**Problem.** A Cu 3d orbital ($d$) hybridizes with an orthogonal, noninteracting O 2p ligand orbital ($p$):

$$H=\varepsilon_d(n_{d\uparrow}+n_{d\downarrow})+Un_{d\uparrow}n_{d\downarrow}+t\sum_\sigma\left(d_\sigma^\dagger p_\sigma+p_\sigma^\dagger d_\sigma\right).$$

The ligand level and chemical potential lie at zero. The assumed model parameters are $U$ = 8 eV, $t$ = 0.5 eV and $\varepsilon_d=-U/2$; all results are the model's. For two electrons at zero temperature, find the ground state, the singlet–triplet splitting and the $d$ spectral function.

**Solution.**

**Why the triplet stays put.** In $d_\uparrow^\dagger p_\uparrow^\dagger|0\rangle$ the Pauli principle blocks hopping. Since $H$ is spin-rotation invariant, all three triplet states have $E_T=-U/2$ = −4 eV.

**Where the coupling $2t$ comes from.** Fix the signs of the three singlets by

$$|S\rangle=\frac{d_\uparrow^\dagger p_\downarrow^\dagger-d_\downarrow^\dagger p_\uparrow^\dagger}{\sqrt2}|0\rangle,\quad |d^2\rangle=d_\uparrow^\dagger d_\downarrow^\dagger|0\rangle,\quad |p^2\rangle=p_\uparrow^\dagger p_\downarrow^\dagger|0\rangle.$$

Hopping connects $|S\rangle$ to each doubly occupied state with amplitude $\sqrt2\,t$. Both have diagonal energy zero, because $2\varepsilon_d+U=0$. Their difference therefore decouples, while $|D\rangle=(|d^2\rangle+|p^2\rangle)/\sqrt2$ gives, in the basis $(S,D)$,

$$H_S=\begin{pmatrix}-U/2&2t\\2t&0\end{pmatrix}.$$

**Why the singlet wins.** The lower root of $E(E+U/2)=4t^2$ is

$$E_S=-\frac U4-R_2,\qquad R_2=\sqrt{\frac{U^2}{16}+4t^2}.$$

For $t\neq0$, $R_2>U/4$, so $E_S<E_T$. Here $R_2$ = 2.236 eV and $E_S$ = −4.236 eV.

**A singlet still contains a local moment.** The ground state is

$$|G\rangle=\cos\theta\,|S\rangle-\sin\theta\,|D\rangle,\qquad\tan2\theta=8t/U,$$

with $\theta$ = 0.232 rad. Its total spin vanishes, yet $\langle(n_{d\uparrow}-n_{d\downarrow})^2\rangle=\cos^2\theta$ = 0.947.

**What large $U$ means.** Expanding the splitting for $8t<U$ gives

$$J=E_T-E_S=R_2-\frac U4=\frac{8t^2}{U}-\frac{128t^4}{U^3}+\dots$$

Each virtual state, $d^2$ and $p^2$, supplies $(\sqrt2\,t)^2/(U/2)=4t^2/U$ of the leading term. The unexpanded result is **$J$ = 0.236 eV**; the leading term, 0.250 eV, exceeds it by 5.9%.

**Which final states the spectrum needs.** Removing an electron leads to a state $|m\rangle$ and produces a pole at energy $\omega=E_S-E_m$, with weight $|\langle m|d_\uparrow|G\rangle|^2$ per spin. The one-electron matrix in the basis $(d,p)$ is $H_S$ with $2t$ replaced by $t$, so

$$E_\pm=-\frac U4\pm R_1,\qquad R_1=\sqrt{\frac{U^2}{16}+t^2}.$$

The eigenstates are $|-\rangle=\cos\varphi\,|d\rangle-\sin\varphi\,|p\rangle$ and $|+\rangle=\sin\varphi\,|d\rangle+\cos\varphi\,|p\rangle$, with $\tan2\varphi=4t/U$. Here $R_1$ = 2.062 eV and $\varphi$ = 0.122 rad.

**Amplitudes add before squaring.** Projecting

$$d_\uparrow|G\rangle=\frac{\cos\theta\,p_\downarrow^\dagger-\sin\theta\,d_\downarrow^\dagger}{\sqrt2}|0\rangle$$

onto $|-\rangle$ and $|+\rangle$ gives $-\sin(\theta+\varphi)/\sqrt2$ and $\cos(\theta+\varphi)/\sqrt2$.

**Electron addition follows by symmetry.** The transformation $d_\sigma\to d_\sigma^\dagger$, $p_\sigma\to-p_\sigma^\dagger$ leaves $H$ unchanged and maps the nondegenerate $|G\rangle$ onto itself up to a phase. Addition poles thus mirror removal poles:

$$A(\omega)=\sum_{i=1,2}w_i\left[\delta(\omega-\omega_i)+\delta(\omega+\omega_i)\right].$$

| Poles | Energy $\omega_i$ | Weight $w_i$ of each |
|---|---|---|
| Inner, $i=1$ | $R_2-R_1$ = 0.175 eV | $\frac12\sin^2(\theta+\varphi)$ = 0.0602 |
| Satellites, $i=2$ | $R_2+R_1$ = 4.30 eV | $\frac12\cos^2(\theta+\varphi)$ = 0.440 |

The four weights sum to one.

**Why the inner poles are not at $\pm J$.** For $t/U\to0$, hybridization lowers the singlet by $8t^2/U$ but also lowers the final state $|-\rangle$ by $2t^2/U$. Hence $\omega_1\simeq6t^2/U\simeq3J/4$. In this limit $\theta+\varphi\simeq6t/U$, so each inner pole has the small weight $w_1\simeq18t^2/U^2$. The satellites, at $\omega_2\simeq U/2+10t^2/U$ and its negative, carry the rest.

Compared with their leading terms $8t^2/U$ and $6t^2/U$, the exact splitting $J$ and inner-pole energy $\omega_1$, plotted against $t$ at fixed $U$ = 8 eV, agree at small $t$ and fall increasingly short as $t$ grows. The inner pole lies below $J$ for every $t>0$. At the marked $t$ = 0.5 eV, the ratio $\omega_1/J$ = 0.739 is still close to its limit $3/4$.

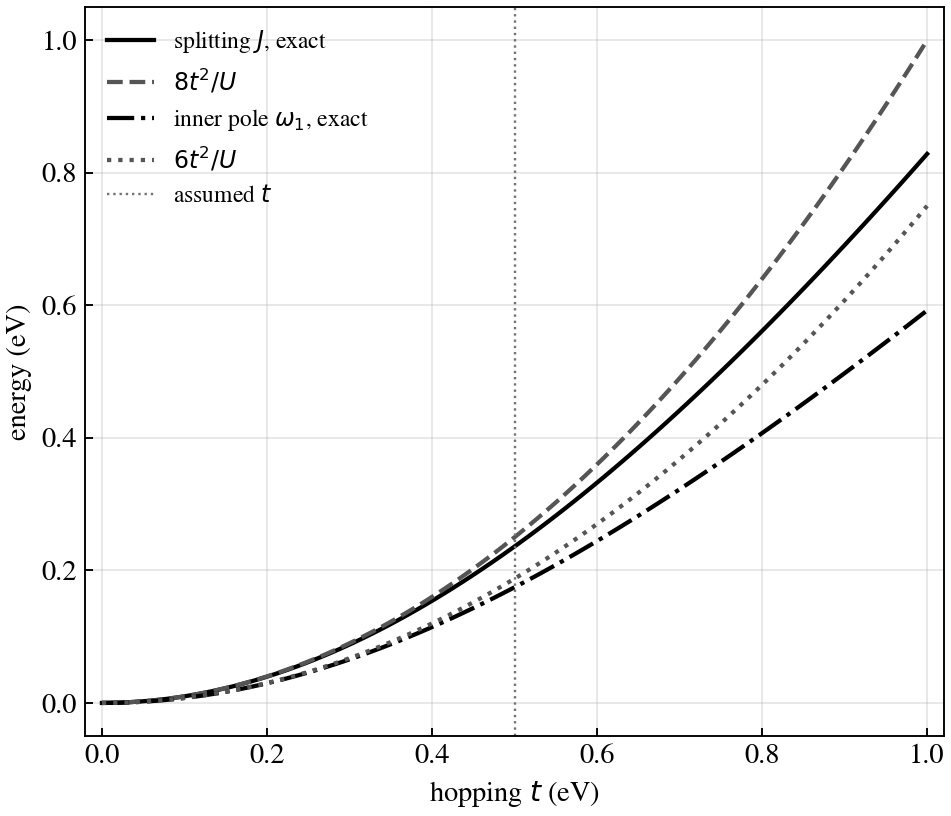

